# Limiting thickness of a stain film dissolved at its top

**Premises and conventions.** I treat a flat porous stain film on p+ silicon in an HF-rich mixture of hydrofluoric, nitric and acetic acid (HNA). Depth is counted positive into the silicon. The top of the film lies at depth $s(t)$, the inner front at $f(t)$, and the thickness is $L=f-s\ge 0$.

- HF is abundant enough for its concentration to be uniform in the pores. One dissolved oxidant is the limiting reactant.
- The oxidant concentration in the pore liquid is $c_0$ at the top of the film. Transport through the film is diffusion, with flux $J=-D\,dc/dx$ per total area, so that $D$ already contains porosity and tortuosity.
- The oxidant is consumed at the inner front alone, at the first-order rate $k c_i$ per area, where $c_i$ is its concentration there.
- Forming a unit volume of film consumes $N$ oxidant molecules. The film neither swells nor shrinks.
- The top recedes at a speed $u>0$ that depends on neither $L$ nor time.

## Problem 1. How fast does the inner front advance?

Find the front speed $v=df/dt$ for a film of thickness $L$, with a stationary concentration profile.

**Solution.** No oxidant is lost inside the film, so the flux is the same at every depth and the profile is linear:

$$J=\frac{D(c_0-c_i)}{L}.$$

The front consumes what arrives, $J=kc_i$. Putting $c_i=J/k$ into the first relation gives

$$JL=Dc_0-\frac{D}{k}J,\qquad J=\frac{Dc_0}{L+D/k}.$$

The front needs $N$ molecules per volume of film, hence $Nv=J$ and

$$v=\frac{K}{L+l},\qquad K=\frac{Dc_0}{N},\qquad l=\frac{D}{k}.$$

The length $l$ is the thickness of film whose diffusion resistance equals the resistance of the reaction. At $L=0$ the speed is $K/l=kc_0/N$, from which $D$ has dropped out: a bare surface is limited by the reaction.

## Problem 2. When is the stationary profile consistent with a moving film?

Compare the time for diffusion across the film with the time in which the film changes its thickness. Let $p<1$ be the porosity.

**Solution.** With storage in the pores the concentration obeys $p\,\partial c/\partial t=D\,\partial^2c/\partial x^2$, which sets the diffusion time $t_D=pL^2/D$. The thickness changes on the time $L/|dL/dt|$. The ratio of the two times is

$$\rho=\frac{pL}{D}\left|\frac{dL}{dt}\right|.$$

The inner front adds thickness and the top removes it, so $dL/dt=v-u$. While the film grows, $dL/dt<v\le K/L$, and therefore

$$\rho<\frac{pK}{D}=\frac{pc_0}{N}<\frac{c_0}{N}.$$

While the film thins, $|dL/dt|<u$, and therefore $\rho<uL/D$.

The same small parameter governs the oxidant stored in the pores. A film of thickness $L$ holds at most $pc_0L$ molecules per area, whereas its formation consumed $NL$. I therefore use the rate law of Problem 1 under the premises $c_0\ll N$ and $uL\ll D$.

## Problem 3. Which thickness does not change?

Find the stationary thickness and the condition for a film to exist there.

**Solution.** The thickness budget is

$$\frac{dL}{dt}=\frac{K}{L+l}-u.$$

Setting the right side to zero gives $L+l=K/u$, so

$$\boxed{L_*=\frac{K}{u}-l}$$

This is a positive thickness when $K>ul$. With the definitions of Problem 1 the condition reads

$$\frac{kc_0}{N}>u .$$

A film survives if the front on a bare surface outruns the top. Diffusion sets how thick the film becomes, but it does not decide whether there is one.

The first term of the budget falls as $L$ grows. Hence $dL/dt>0$ below $L_*$ and $dL/dt<0$ above it: the thickness moves toward $L_*$ from either side.

At $L_*$ both boundaries move at $u$. The film keeps its thickness while it travels into the silicon.

## Problem 4. How fast does a small deviation decay?

Let $K>ul$ and $\delta=L-L_*$. Find the decay rate for small $\delta$, and the sign of the first departure from it.

**Solution.** Since $L+l=K/u+\delta$, the budget becomes, without approximation,

$$\frac{d\delta}{dt}=\frac{K}{K/u+\delta}-u=-\frac{u\,\delta}{K/u+\delta}.$$

To first order in $\delta$ the denominator is $K/u$, so

$$\frac{d\delta}{dt}=-\frac{u^2}{K}\,\delta,\qquad \delta\propto e^{-t/\tau},\qquad \tau=\frac{K}{u^2}.$$

The full equation gives the momentary relative decay rate $u/(K/u+\delta)$. For a film that is too thin, $\delta<0$, it exceeds $1/\tau$. For a film that is too thick it is smaller than $1/\tau$.

The time $\tau$ also measures how the limit responds to the top speed:

$$\frac{dL_*}{du}=-\frac{K}{u^2}=-\tau .$$

A slow approach and a strong sensitivity to $u$ thus come together.

## Problem 5. What is the whole time course?

Let $K>ul$, and let the film start with thickness $L_0\ne L_*$. Find $t(L)$, invert it, and give the late deviation.

**Solution.** I separate the variables and use $K-u(L+l)=u(L_*-L)$:

$$dt=\frac{L+l}{u(L_*-L)}\,dL=\left[\frac{K}{u^2}\,\frac{1}{L_*-L}-\frac1u\right]dL .$$

The second form follows from $L+l=K/u-(L_*-L)$. Integration from $L_0$ gives

$$t=\tau\ln\frac{L_*-L_0}{L_*-L}-\frac{L-L_0}{u}.$$

The logarithm diverges as $L\to L_*$, so the limit is approached as $t\to\infty$ from every such start.

For the inverse I define $z=(L-L_*)/(L_*+l)$, with starting value $z_0$. Because $L_*+l=K/u=u\tau$, the time law becomes

$$\frac{t}{\tau}=\ln\frac{z_0}{z}-(z-z_0),\qquad\text{or}\qquad z\,e^{z}=z_0\,e^{z_0}e^{-t/\tau}.$$

With the Lambert function $W$, defined by $W(y)e^{W(y)}=y$, this is

$$L(t)=L_*+\frac{K}{u}\,W\!\left(z_0e^{z_0-t/\tau}\right).$$

Here $1+z=(L+l)u/K$ is positive, so $z>-1$ and the principal branch applies.

For late times the argument tends to zero, where $W(y)\to y$. The deviation then tends to

$$L-L_*\to(L_0-L_*)\,e^{z_0}\,e^{-t/\tau}.$$

A film that starts from nothing has $z_0=-L_*/(L_*+l)<0$. Its late deviation is smaller by the factor $e^{z_0}$ than the linear law started at $t=0$ would give. This agrees with the faster decay of thin films found in Problem 4.

## Problem 6. How much silicon does the front pass through?

Find the advance $\Delta f$ of the inner front while the thickness goes from $L_0$ to $L$.

**Solution.** Since $f=L+s$ and the top recedes by $ut$,

$$\Delta f=L-L_0+ut .$$

I insert $ut$ from Problem 5. The terms linear in thickness cancel, because $u\tau=K/u$:

$$\Delta f=\frac{K}{u}\ln\frac{L_*-L_0}{L_*-L}.$$

For growth from $L_0=0$ to a fraction $\eta$ of the limit,

$$\Delta f=\frac{K}{u}\ln\frac{1}{1-\eta},\qquad t_\eta=\tau\ln\frac1{1-\eta}-\frac{\eta L_*}{u}.$$

The silicon depth spent on coming close to the limit grows logarithmically without bound as $\eta\to1$.

## Problem 7. What happens when the oxidant is too dilute?

A film of thickness $L_0$ meets a bath with a smaller constant $K'$, while $u$ and $l$ are unchanged. Find its fate for $K'=ul$ and for $K'<ul$.

**Solution.** For $K'=ul$ the budget reduces to

$$\frac{dL}{dt}=-\frac{uL}{L+l}.$$

The film thins toward zero. Its last part decays as $e^{-ut/l}$, so it does not vanish in a finite time.

For $K'<ul$ the right side of the budget stays negative down to $L=0$. The film disappears after

$$t_r=\int_0^{L_0}\frac{dL}{u-K'/(L+l)}.$$

The integrand equals

$$\frac1u+\frac{K'}{u^2}\,\frac{1}{L+l-K'/u},$$

which gives

$$t_r=\frac{L_0}{u}+\frac{K'}{u^2}\ln\!\left(1+\frac{L_0}{l-K'/u}\right).$$

The first term is the time the top needs to cross the initial film. The second is the delay caused by the front, which still makes new film. During removal the front advances by

$$\Delta f_r=ut_r-L_0=\frac{K'}{u}\ln\!\left(1+\frac{L_0}{l-K'/u}\right).$$

The film description ends at $L=0$.

## Problem 8. Stain film on p+ silicon in HF-rich HNA

The film starts from a bare surface. Find its limiting thickness, its relaxation time, its thickness after a bath time of 300 s, and the time and silicon depth needed to reach the fraction 0.9 of the limit. Then find how long a second, oxidant-poor bath takes to remove the fully grown film.

All material and bath parameters are assumed for a model of this system, so the results belong to the model:

| Assumed quantity | Value |
|---|---|
| effective diffusivity $D$ | 10⁻⁷ cm²/s |
| oxidant concentration $c_0$ | 2 × 10¹⁹ cm⁻³ |
| oxidant consumed per film volume $N$ | 2 × 10²² cm⁻³ |
| reaction constant $k$ | 5 × 10⁻³ cm/s |
| top recession speed $u$ | 5 nm/s |
| oxidant concentration in the second bath | 10¹⁸ cm⁻³ |

**Solution.** *Constants.* Problem 1 gives $K=$ 10000 nm²/s and $l=$ 200 nm. The front on the bare surface starts at $K/l=$ 50 nm/s, which is faster than the top. A film therefore forms.

*Limit.* The two boundaries reach equal speeds at

$L_*=K/u-l=$ 1800 nm.

Small deviations decay with $\tau=K/u^2=$ 400 s. If the top speed is raised by 0.1 nm/s, the linear response $-\tau\,\Delta u$ predicts a limit thinner by 40 nm. The full formula gives 39.2 nm.

*Growth.* The starting value is $z_0=$ −0.900. After 300 s the Lambert solution gives a thickness of 1370 nm. The linear law extended back to the bare surface, $L_*(1-e^{-t/\tau})$, would give 950 nm. The film is thicker than this because a thin film closes its gap faster than $1/\tau$.

The fraction 0.9 of the limit is reached after 597 s. By then the inner front has advanced 4610 nm into the silicon. Of this depth, 1620 nm is present as film and 2990 nm has been lost at the top.

*Threshold.* From $kc_0/N=u$, the oxidant concentration below which a film cannot persist is $uN/k=$ 2.00 × 10¹⁸ cm⁻³. The first bath lies above it and the second below it.

*Removal.* I assume that $u$, $k$, $D$ and $N$ are the same in both baths and that the liquid above the film is exchanged at once. The second bath has $K'=$ 500 nm²/s. Starting from $L_0=L_*$, the film is gone after 419 s. The top alone would need 360 s to cross the initial film. The front consumes a further 294 nm of silicon during removal.

The front speed in the first bath falls with thickness and meets the top speed at $L_*=$ 1800 nm, whereas in the second bath it stays below the top speed even at $L=0$. The curves show $K/(L+l)$ and $K'/(L+l)$ against the film thickness, with $l=$ 200 nm and $u=$ 5 nm/s held fixed. Where a curve lies above the line for $u$ the film grows, and where it lies below the film thins.

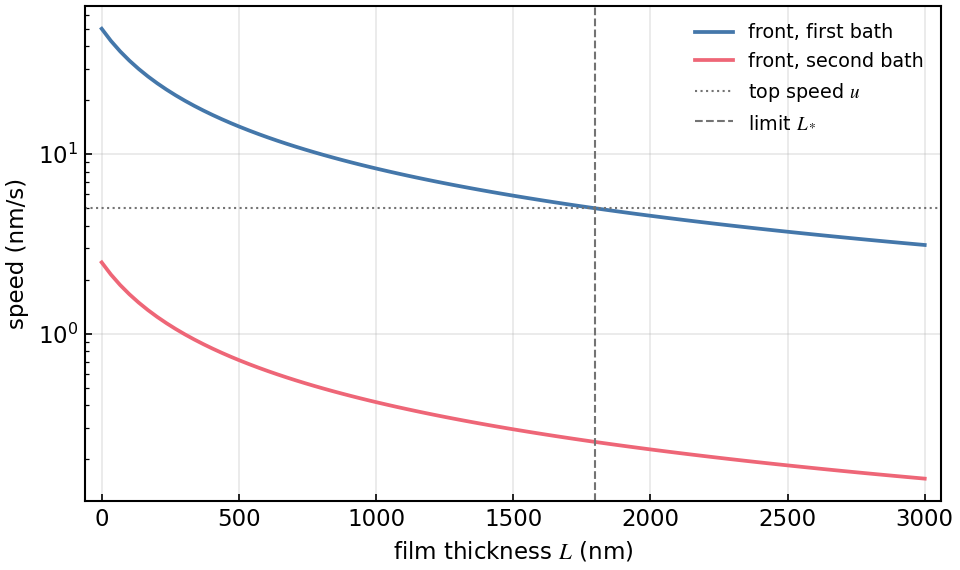

*Consistency.* The bound of Problem 2 for the growing film is $c_0/N=$ 0.00100. For the thinning film it is at most $uL_*/D=$ 9.00 × 10⁻⁴. The diffusion time after the exchange of baths is below $L_*^2/D=$ 0.324 s, less than a hundredth of the removal time. The stationary profile is thus consistent with both stages of the model.

The model film settles at 1800 nm because, at this thickness, diffusion and reaction together deliver the oxidant just fast enough for the inner front to keep pace with the dissolving top.